# Two-exciton states by the Jordan–Wigner mapping and the pump–probe shift

## 1. Premises and conventions

I want the eigenstates of two excitations on an open chain and on a ring, and from them the distance between the bleach and the lowest induced absorption line. I work from four premises.

**P1. Two-level molecules.** There are $N\ge 3$ identical molecules, each with a ground state and one excited state at energy $\varepsilon$. The nuclei are frozen and there is no disorder. The operator $b_n^\dagger$ excites molecule $n$, and $|0\rangle$ is the state with no excitation. Operators of different molecules commute, while on one molecule

$$b_n^2=0,\qquad b_nb_n^\dagger+b_n^\dagger b_n=1 .$$

Operators with this mixed algebra are called Paulions.

**P2. Nearest-neighbour transfer.** The Hamiltonian is

$$H=\varepsilon\sum_{n=1}^{N}b_n^\dagger b_n+J\sum_{n=1}^{N-1}\left(b_n^\dagger b_{n+1}+b_{n+1}^\dagger b_n\right)+\eta J\left(b_N^\dagger b_1+b_1^\dagger b_N\right),\tag{1}$$

with $\eta=0$ for the open chain and $\eta=1$ for the ring. It contains no interaction between excitations beyond the exclusion in P1. A J-aggregate has $J<0$ in this sign convention, and I take $J<0$ and $\varepsilon>2|J|$ throughout. Every term conserves the number of excitations, $\hat\nu=\sum_n b_n^\dagger b_n$, so I can treat each eigenvalue $\nu$ separately.

**P3. Equal transition dipoles.** The aggregate is small compared with the wavelength, and every transition dipole has the same real component $\mu$ along the polarisation of the light. On the ring I meet this condition with dipoles that are related by rotation about the ring axis and with light polarised along that axis. The dipole operator is $D^++D^-$, where

$$D^+=\mu\sum_n b_n^\dagger,\qquad D^-=(D^+)^\dagger .$$

The strength of a transition is the squared modulus of its dipole matrix element.

**P4. Pump, then probe.** The pump leaves a fraction $p$ of the aggregates in the lowest one-exciton state $|1\rangle$ and the rest in $|0\rangle$, with no coherence between the two. The probe arrives afterwards and acts in first order, so Fermi's golden rule applies. I represent each line by a delta function weighted with its strength, counting absorption as positive and emission as negative.

## 2. What the probe sees

The dipole operator changes $\nu$ by one. From $|0\rangle$ the probe therefore reaches the one-exciton states $a$, with energies $E_a$ and strengths $S_{0a}$. From $|1\rangle$ it either stimulates emission to $|0\rangle$ or reaches the two-exciton states $f$, with energies $E_f$ and strengths $S_{1f}$. Subtracting the spectrum without the pump from the spectrum with it gives

$$\frac{\Delta A(\hbar\omega)}{p}=-\sum_a S_{0a}\,\delta(\hbar\omega-E_a)-S_{01}\,\delta(\hbar\omega-E_1)+\sum_f S_{1f}\,\delta(\hbar\omega-E_f+E_1).\tag{2}$$

The three terms are the ground-state bleach, the stimulated emission and the induced absorption. The first two together put a negative line of weight $2S_{01}$ at $E_1$. I define the pump–probe shift as the position of the lowest induced line measured from this negative line:

$$\Delta=(E_f^{\min}-E_1)-E_1=E_f^{\min}-2E_1 .\tag{3}$$

A sum rule that relates the total induced strength to $S_{01}$ follows from P1 and P3. Since $[b_n,b_m^\dagger]=\delta_{nm}(1-2b_n^\dagger b_n)$,

$$[D^-,D^+]=\mu^2(N-2\hat\nu).$$

I take the expectation value in $|0\rangle$ and in $|1\rangle$ and insert a complete set of states between the two dipole operators. This gives

$$\sum_a S_{0a}=N\mu^2,\qquad \sum_f S_{1f}=(N-2)\mu^2+S_{01}.\tag{4}$$

The integral of (2) over $\hbar\omega$ is thus $-2\mu^2$, whatever the values of $N$ and $J$.

## 3. From Paulions to fermions

Paulions already anticommute on one site. To make them anticommute on different sites as well, I attach a sign to each operator. Let $\sigma_n=1-2b_n^\dagger b_n$, which is $+1$ on a molecule in its ground state and $-1$ on an excited one. From P1,

$$\sigma_n^2=1,\qquad \sigma_nb_n=-b_n\sigma_n=b_n,\qquad b_n^\dagger\sigma_n=-\sigma_nb_n^\dagger=b_n^\dagger .\tag{5}$$

The Jordan–Wigner operators are

$$c_n=P_nb_n,\qquad c_n^\dagger=b_n^\dagger P_n,\qquad P_n=\prod_{j<n}\sigma_j ,$$

with $P_1=1$. The string $P_n$ is Hermitian, squares to one and commutes with $b_n$.

**Anticommutators.** On one site the strings cancel, so $c_n^2=0$, $\{c_n,c_n^\dagger\}=1$ and $c_n^\dagger c_n=b_n^\dagger b_n$. For $n<m$ the string $P_m$ contains $\sigma_n$ and anticommutes with $b_n$, whereas $P_n$ commutes with $b_m$. Hence

$$c_nc_m=-P_nP_m\,b_nb_m,\qquad c_mc_n=+P_nP_m\,b_nb_m ,$$

and the sum vanishes. The same argument holds with $b_m^\dagger$ in place of $b_m$. Together with the adjoint relations this gives

$$\{c_n,c_m\}=0,\qquad \{c_n,c_m^\dagger\}=\delta_{nm},$$

so the $c_n$ are fermion operators.

**Inner bonds.** Neighbouring strings differ by one factor, $P_nP_{n+1}=\sigma_n$. With (5),

$$c_n^\dagger c_{n+1}=b_n^\dagger\sigma_nb_{n+1}=b_n^\dagger b_{n+1}.\tag{6}$$

Here I have used the restriction to neighbours in P2: no molecule lies between $n$ and $n+1$, so no factor $\sigma_j$ survives.

**The closing bond.** I introduce the parity $\Pi=\prod_{j=1}^N\sigma_j=(-1)^{\hat\nu}$, in terms of which $P_N=\sigma_N\Pi$. The parity anticommutes with $b_1$, because $b_1$ changes $\nu$ by one. Therefore

$$c_N^\dagger c_1=b_N^\dagger\sigma_N\Pi\,b_1=b_N^\dagger\Pi\,b_1=-b_N^\dagger b_1\Pi .$$

Multiplying from the right by $-\Pi$ gives

$$b_N^\dagger b_1=-c_N^\dagger c_1\,\Pi .\tag{7}$$

At fixed $\nu$ the parity is a number. The closing bond then has the fermion amplitude $(-1)^{\nu+1}J$, which is $J$ for odd $\nu$ and $-J$ for even $\nu$.

## 4. Free fermions and two-exciton states

By (6) and (7), the Hamiltonian at fixed $\nu$ is

$$H=\sum_{n,m}h_{nm}\,c_n^\dagger c_m ,$$

where $h$ is a real symmetric $N\times N$ matrix. It has $\varepsilon$ on the diagonal, $J$ next to the diagonal and $(-1)^{\nu+1}\eta J$ in the two corners. Its eigenvalue equation is

$$\varepsilon\,\phi(n)+J\,[\phi(n-1)+\phi(n+1)]=E\,\phi(n),\tag{8}$$

with the boundary conditions

$$\phi(0)=\phi(N+1)=0\quad\text{(chain)},\qquad \phi(n+N)=(-1)^{\nu+1}\phi(n)\quad\text{(ring)}.\tag{9}$$

Let $\phi_k$ be orthonormal solutions with energies $E_k$, and define $d_k^\dagger=\sum_n\phi_k(n)\,c_n^\dagger$. A unitary change of basis preserves the anticommutators, so the $d_k$ are fermion operators too, and

$$H=\sum_kE_k\,d_k^\dagger d_k .$$

An eigenstate with $\nu$ excitations is obtained by filling $\nu$ of the orbitals that belong to that $\nu$. For two excitations,

$$|k_1k_2\rangle=d_{k_1}^\dagger d_{k_2}^\dagger|0\rangle,\qquad E_{k_1k_2}=E_{k_1}+E_{k_2},\qquad k_1\ne k_2 .\tag{10}$$

Equal labels are excluded because $(d_k^\dagger)^2=0$, and exchanging the labels merely changes the sign of the state. There are thus $N(N-1)/2$ orthonormal states. This equals the number of ways to excite two different molecules, so the set is complete.

The dipole operator is simple in the Paulion basis, so I translate back. For $n<m$, each string in $c_n^\dagger c_m^\dagger|0\rangle$ meets unexcited molecules alone, and the state equals $b_n^\dagger b_m^\dagger|0\rangle$. Collecting the two orderings of each pair of sites gives

$$|k_1k_2\rangle=\sum_{n<m}\Psi(n,m)\,b_n^\dagger b_m^\dagger|0\rangle,\qquad \Psi(n,m)=\phi_{k_1}(n)\phi_{k_2}(m)-\phi_{k_1}(m)\phi_{k_2}(n).\tag{11}$$

Let the pumped state be $|1\rangle=\sum_n u(n)\,b_n^\dagger|0\rangle$. The probe can produce the pair $(n,m)$ by exciting either of its two members, and the two amplitudes add because $b_n^\dagger$ and $b_m^\dagger$ commute. The matrix element is therefore

$$M=\langle k_1k_2|D^+|1\rangle=\mu\sum_{n<m}\Psi^*(n,m)\,[u(n)+u(m)].\tag{12}$$

In the term with $u(m)$ I exchange the names of the two indices and use $\Psi(m,n)=-\Psi(n,m)$. With $\operatorname{sgn}0=0$, this gives a second form with unrestricted sums:

$$M=\mu\sum_{n,m}\operatorname{sgn}(m-n)\,\Psi^*(n,m)\,u(n).\tag{13}$$

I shall evaluate these with the sum

$$\sum_{m=a}^{b}\sin mx=\frac{\cos\left[(a-\tfrac12)x\right]-\cos\left[(b+\tfrac12)x\right]}{2\sin(x/2)},\tag{14}$$

which telescopes because $2\sin(x/2)\sin mx=\cos[(m-\tfrac12)x]-\cos[(m+\tfrac12)x]$.

## 5. The open chain

### Energies and shift

I write $L=N+1$ and $\theta=\pi/L$. The function $\sin k\theta n$ vanishes at $n=0$ and $n=L$, and it solves (8) because $\sin k\theta(n-1)+\sin k\theta(n+1)=2\cos k\theta\,\sin k\theta n$. Thus

$$\phi_k(n)=\sqrt{\frac2L}\,\sin k\theta n,\qquad E_k=\varepsilon+2J\cos k\theta,\qquad k=1,\dots,N .\tag{15}$$

The orbitals are orthogonal because their energies are distinct. The normalisation follows from the geometric sum

$$\sum_{n=0}^{L-1}\cos 2j\theta n=0\qquad(j=1,\dots,L-1),\tag{16}$$

which gives $\sum_n\sin^2k\theta n=L/2$.

For $J<0$ the energies rise with $k$, and all are positive because $\varepsilon>2|J|$. The pumped state is $k=1$, so $u=\phi_1$, and the lowest two-exciton state is $(1,2)$. The orbitals of the chain do not depend on $\nu$. The transition $1\to(1,2)$ therefore leaves the first fermion in place and adds a second one at the energy $E_2$. By (3),

$$\Delta_{\rm chain}=E_2-E_1=2|J|(\cos\theta-\cos2\theta)=4|J|\sin\frac{3\theta}{2}\,\sin\frac{\theta}{2}.\tag{17}$$

This is positive, so the induced line lies above the bleach. Expanding the cosines for $N\gg1$,

$$\Delta_{\rm chain}=\frac{3\pi^2|J|}{(N+1)^2}\left[1-\frac{5\theta^2}{12}+O(\theta^4)\right].\tag{18}$$

### Strength of the bleach

The amplitude from the ground state is $\mu\sum_n\phi_k(n)$. I use (14) with $x=k\theta$, $a=1$ and $b=N$, and note that $\cos[(L-\tfrac12)k\theta]=(-1)^k\cos(k\theta/2)$. The sum of sines is then $\cot(k\theta/2)$ for odd $k$ and zero for even $k$. In particular,

$$S_{01}=\frac{2\mu^2}{L}\cot^2\frac\theta2\simeq\frac{8}{\pi^2}(N+1)\mu^2\qquad(N\gg1),\tag{19}$$

where $8/\pi^2$ is 0.811. The state $k=2$ is dark from the ground state, so no bleach line coincides with the induced line at $E_2$.

### Strength of the induced absorption

In (13) I do the sum over $m$ first. It has the form

$$T_k(n)=\sum_{m=n+1}^{N}\sin k\theta m-\sum_{m=1}^{n-1}\sin k\theta m .$$

Applying (14) to both parts,

$$T_k(n)=\frac{\cos[(n+\tfrac12)k\theta]+\cos[(n-\tfrac12)k\theta]-[1+(-1)^k]\cos(k\theta/2)}{2\sin(k\theta/2)} .$$

The first two cosines add to $2\cos k\theta n\,\cos(k\theta/2)$, so the two cases I need are

$$T_1(n)=\cot\frac\theta2\,\cos\theta n,\qquad T_2(n)=\cot\theta\,(\cos2\theta n-1)=-2\cot\theta\,\sin^2\theta n .$$

With $(k_1,k_2)=(1,2)$ in (11), equation (13) becomes

$$M=\mu\left(\frac2L\right)^{3/2}\sum_{n=1}^N\sin\theta n\,\big[\sin\theta n\;T_2(n)-\sin2\theta n\;T_1(n)\big].$$

I insert $T_1$ and $T_2$ and use $\sin\theta n\cos\theta n=\tfrac12\sin2\theta n$:

$$M=-\mu\left(\frac2L\right)^{3/2}\left[2\cot\theta\sum_n\sin^4\theta n+\frac12\cot\frac\theta2\sum_n\sin^22\theta n\right].$$

Both summands vanish at $n=0$, so I may include that term and apply (16) with $j=1$ and $j=2$. From $\sin^4x=\tfrac38-\tfrac12\cos2x+\tfrac18\cos4x$ the first sum is $3L/8$. The second is $L/2$. The bracket equals $(L/4)[3\cot\theta+\cot(\theta/2)]$, and squaring $M$ gives

$$S_{1\to(1,2)}=\frac{\mu^2}{2L}\left(\cot\frac\theta2+3\cot\theta\right)^2 .\tag{20}$$

For $N\gg1$ the expression in parentheses tends to $2/\theta+3/\theta=5L/\pi$, so

$$S_{1\to(1,2)}\simeq\frac{25}{2\pi^2}(N+1)\mu^2 .\tag{21}$$

The coefficient $25/(2\pi^2)$ is 1.27. By (4) and (19), the total induced strength tends to $(1+8/\pi^2)(N+1)\mu^2$. The share of this one line therefore tends to $25/(2\pi^2+16)$, or 70 percent.

Under P1–P4, then, a long open J-aggregate has an induced line of strength 1.27 $(N+1)\mu^2$ lying $3\pi^2|J|/(N+1)^2$ above the bleach of the $k=1$ line. Equations (17) and (20) give the shift and the strength for every $N\ge3$.

## 6. The ring: odd and even excitation numbers

### Two grids of wavenumbers

On the ring, plane waves solve (8):

$$\phi_q(n)=\frac{e^{iqn}}{\sqrt N},\qquad E(q)=\varepsilon+2J\cos q,\qquad -\pi<q\le\pi .$$

Condition (9) requires $e^{iqN}=(-1)^{\nu+1}$. The allowed wavenumbers are thus **even multiples of $\pi/N$ for odd $\nu$** and **odd multiples of $\pi/N$ for even $\nu$**. The choice of grid is set by the parity of $\nu$, whether $N$ is odd or even.

For $\nu=1$ the lowest orbital is $q=0$, so $u(n)=1/\sqrt N$ and

$$E_1=\varepsilon+2J,\qquad S_{01}=N\mu^2 .\tag{22}$$

This exhausts the first sum rule in (4), so the bleach is a single line.

### Selection rule

For $\nu=2$ both wavenumbers lie on the odd grid. Moving both excitations forward by one site multiplies $\Psi$ by $e^{i(q_1+q_2)}$. I must check this separately for a pair $(n,N)$, which moves to the ordered pair $(1,n+1)$:

$$\Psi(1,n+1)=-\Psi(n+1,1)=\Psi(n+1,N+1)=e^{i(q_1+q_2)}\,\Psi(n,N).$$

The first equality uses the antisymmetry of $\Psi$ and the second the antiperiodic boundary condition. The two signs cancel, and $|q_1q_2\rangle$ is an eigenstate of the rotation of the ring. The state $D^+|1\rangle$ is invariant under that rotation, so it is orthogonal to $|q_1q_2\rangle$ unless $e^{i(q_1+q_2)}=1$. Since the two wavenumbers must differ, the allowed final states are the pairs $(q,-q)$ with $0<q<\pi$.

### Positions and strengths

For such a pair, (11) gives $\Psi(n,m)=(2/N)\sin q(m-n)$ after I drop a constant phase factor. There are $N-r$ ordered pairs of sites with $m-n=r$, so (12) becomes

$$M=\frac{4\mu}{N^{3/2}}\sum_{r=1}^{N-1}(N-r)\sin qr .$$

Because $qN$ is an odd multiple of $\pi$, I have $\sin q(N-r)=\sin qr$. Averaging the sum with its image under $r\to N-r$ replaces the weight $N-r$ by $N/2$. Equation (14) gives $\sum_{r=1}^{N-1}\sin qr=\cot(q/2)$, so $M=(2\mu/\sqrt N)\cot(q/2)$. The strength of the line and its distance from the bleach are

$$S(q)=\frac{4\mu^2}{N}\cot^2\frac q2,\qquad 2E(q)-2E_1=8|J|\sin^2\frac q2 .\tag{23}$$

The lowest line, $q=\pi/N$, is also the strongest, since the cotangent falls over this range. For it,

$$\Delta_{\rm ring}=8|J|\sin^2\frac{\pi}{2N}\simeq\frac{2\pi^2|J|}{N^2},\qquad S_{\rm ring}=\frac{4\mu^2}{N}\cot^2\frac{\pi}{2N}\simeq\frac{16}{\pi^2}N\mu^2 ,\tag{24}$$

where the last form of each holds for $N\gg1$. By (4) and (22), the total induced strength is $(2N-2)\mu^2$.

In this transition the occupied orbital $q=0$ is replaced by the two orbitals $\pm\pi/N$. The shift is twice the energy needed to go from $q=0$ to $q=\pi/N$. It differs from the lowest spacing of the one-exciton levels, which is

$$E(2\pi/N)-E(0)=4|J|\sin^2\frac{\pi}{N}=2\cos^2\frac{\pi}{2N}\;\Delta_{\rm ring}.\tag{25}$$

On the chain the shift and the lowest spacing coincide, by (17). On a large ring the change of grid makes the shift half the spacing.

### Lowest state for any excitation number

The lowest state with $\nu$ excitations, $1\le\nu\le N$, fills the $\nu$ allowed wavenumbers nearest zero. For either parity these are

$$q_j=(2j-\nu-1)\frac{\pi}{N},\qquad j=1,\dots,\nu ,$$

since $2j-\nu-1$ is even for odd $\nu$ and odd for even $\nu$. The identity $2\sin(\pi/N)\cos q_j=\sin(q_j+\pi/N)-\sin(q_j-\pi/N)$ makes the sum of orbital energies telescope to

$$G_\nu=\nu\varepsilon+2J\,\frac{\sin(\nu\pi/N)}{\sin(\pi/N)} .$$

With $G_0=0$, the difference of two successive sines gives the steps

$$G_\nu-G_{\nu-1}=\varepsilon+2J\,\frac{\cos[(2\nu-1)\pi/2N]}{\cos(\pi/2N)} .\tag{26}$$

Although the grid alternates, the occupied set is symmetric about $q=0$ for both parities. The steps therefore follow one formula and rise monotonically with $\nu$, with no alternation between odd and even. The first step is the position of the bleach and the second that of the lowest induced line.

## 7. Numerical illustration: a model cyanine ring

I model a cyanine ring with the assumed parameters $N$ = 12, $\varepsilon$ = 2.3 eV and $J$ = −75 meV. The numbers below belong to this model. Equation (26) gives the first four steps.

| $\nu$ | Boundary condition | Occupied $q$, in units of $\pi/N$ | $G_\nu-G_{\nu-1}$ (eV) | Distance from the bleach (meV) |
|---|---|---|---|---|
| 1 | periodic | $0$ | 2.1500 | 0 |
| 2 | antiperiodic | $\pm1$ | 2.1602 | 10.2 |
| 3 | periodic | $0,\pm2$ | 2.1800 | 30.0 |
| 4 | antiperiodic | $\pm1,\pm3$ | 2.2079 | 57.9 |

The pump–probe spectrum (2) has a negative line at 2.1500 eV, of weight 24 $\mu^2$ from bleach and stimulated emission together. The lowest induced line lies 10.2 meV above it and has the strength 19.2 $\mu^2$, which is 87.4 percent of the induced total. By (23), the next line, $q=3\pi/N$, lies 87.9 meV above the bleach and has the strength 1.94 $\mu^2$. The one-exciton spacing (25) is 20.1 meV, or 1.97 times the shift.

To separate the effect of the closing bond, I remove it and keep $N$, $\varepsilon$ and $J$ unchanged.

| Quantity | Ring | Ring with one bond removed |
|---|---|---|
| Position $E_1$ of the bleach (eV) | 2.1500 | 2.1544 |
| $S_{01}/\mu^2$ | 12.0 | 10.4 |
| Shift $\Delta$ (meV) | 10.22 | 12.82 |
| Leading large-$N$ form of $\Delta$ (meV) | 10.28 | 13.14 |
| Strength of the lowest induced line, in $\mu^2$ | 19.2 | 16.0 |
| Total induced strength, in $\mu^2$ | 22.0 | 20.4 |

Removing the bond weakens the lowest induced line and raises the shift from 10.2 meV to 12.8 meV. The lowest one-exciton spacing moves the other way, from 20.1 meV to 12.8 meV. Shift and spacing differ on the ring and coincide on the chain because one and two excitations occupy different grids on the ring and share the same orbitals on the chain.

How do the shift and the lowest spacing compare at other sizes? I plot the exact forms of (17), (24) and (25) as continuous functions of $N$, in units of $\pi^2|J|/N^2$ so that they do not depend on $J$: on the ring the spacing tends to 4 and the shift to 2, while on the chain their common value tends to 3. Removing the bond raises the shift for $N\ge6$, as in the model with $N$ = 12, but lowers it for smaller rings.

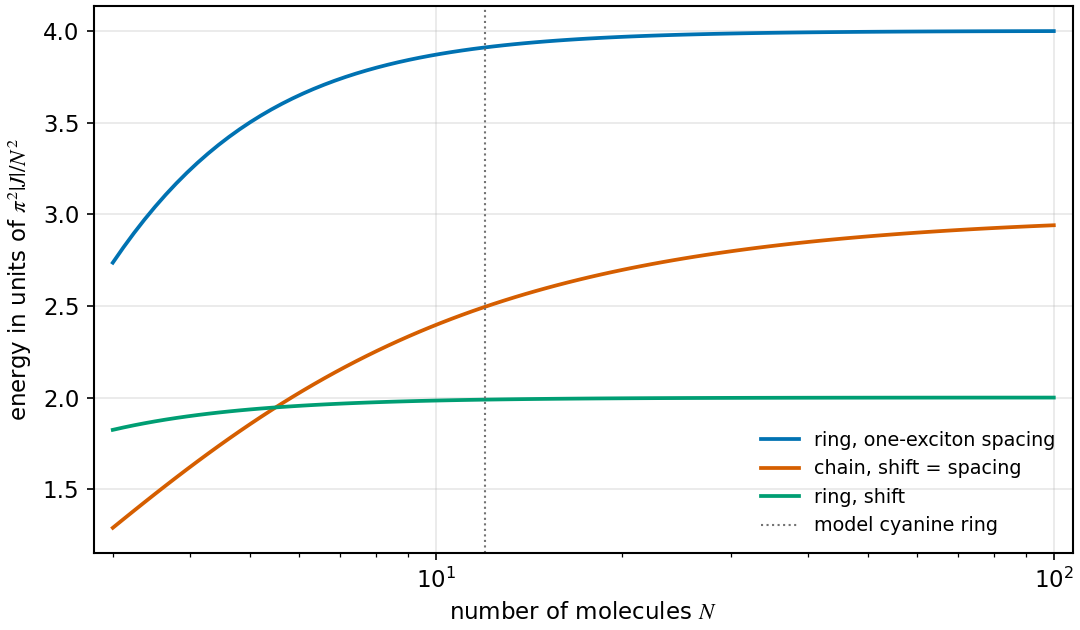

